In an fcc crystal, four mutually neighbouring sites share six bonds. Score each bond $+1$ for like atoms and $-1$ for unlike. The lowest sum is $-2$, reached with two atoms of each kind. At equal composition the nearest-neighbour Warren–Cowley parameter $\alpha$ is the mean score, so its bulk floor is $-1/3$. Each panel measures a departure from that floor.

**Surfaces.** Cutting out a free (001) film of $L$ layers removes four interlayer bonds per layer site and leaves $6L-4$. In perfect L1$_0$ with its tetragonal axis $c$ in plane, the lost bonds average $0$, which is $1/3$ above the bulk mean, so $\alpha$ falls. With $c$ along the normal they are all $-1$, which is $2/3$ below it, so $\alpha$ rises twice as far. Hence the constant gap between the lines in (a), and their $1/L$ fall.

**Composition.** Each surplus atom unbalances eight tetrahedra, raising each one's mean score by $1/3$. With two tetrahedra per site, a deviation of $d$ at.% lifts the floor by about $\frac{8}{2}\cdot\frac{d}{100}\cdot\frac13=d/75$, the straight part of (b).

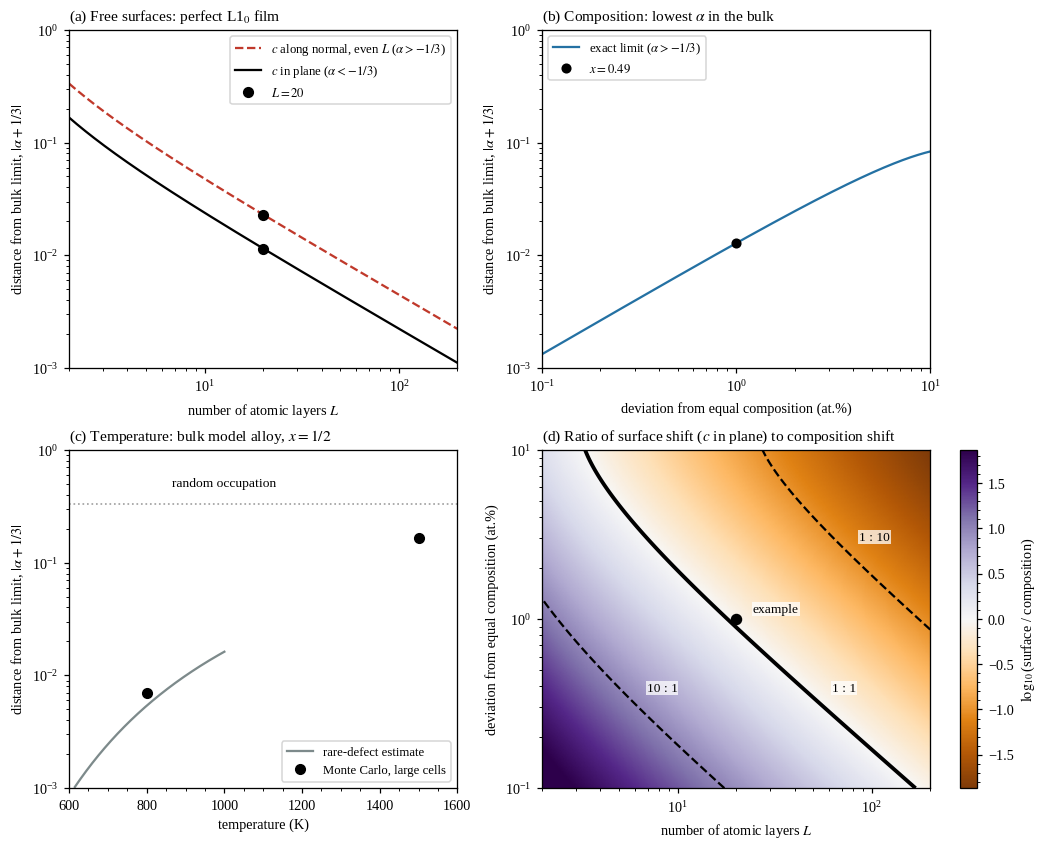

**The trade-off.** For thick films the in-plane surface shift is about $2/(9L)$. Equating it with $d/75$ gives $Ld\approx17$. Check this where the 1 : 1 line in (d) meets the lower edge. Along the straight parts, a tenfold change in $Ld$ changes the ratio tenfold: well below the line composition is negligible, well above it surfaces are.

**Temperature.** Misplaced atoms also unbalance tetrahedra, but in this model alloy, with chosen interactions, each costs 380 meV. At temperature $T$ their number therefore scales as $e^{-380\,\mathrm{meV}/kT}$, with $k$ Boltzmann's constant. Equal steps in $T$ change $1/T$ less and less, so the grey rare-defect estimate in (c) climbs steeply but bends over. At its cold end, the thermal shift is about a tenth of either example shift, 20 layers with $c$ in plane or 1 at.%. By 800 K it is comparable with both. At 1500 K it dwarfs them: carry that point's height across to the black curve in (a) and read off how thin a perfect film must be to match it.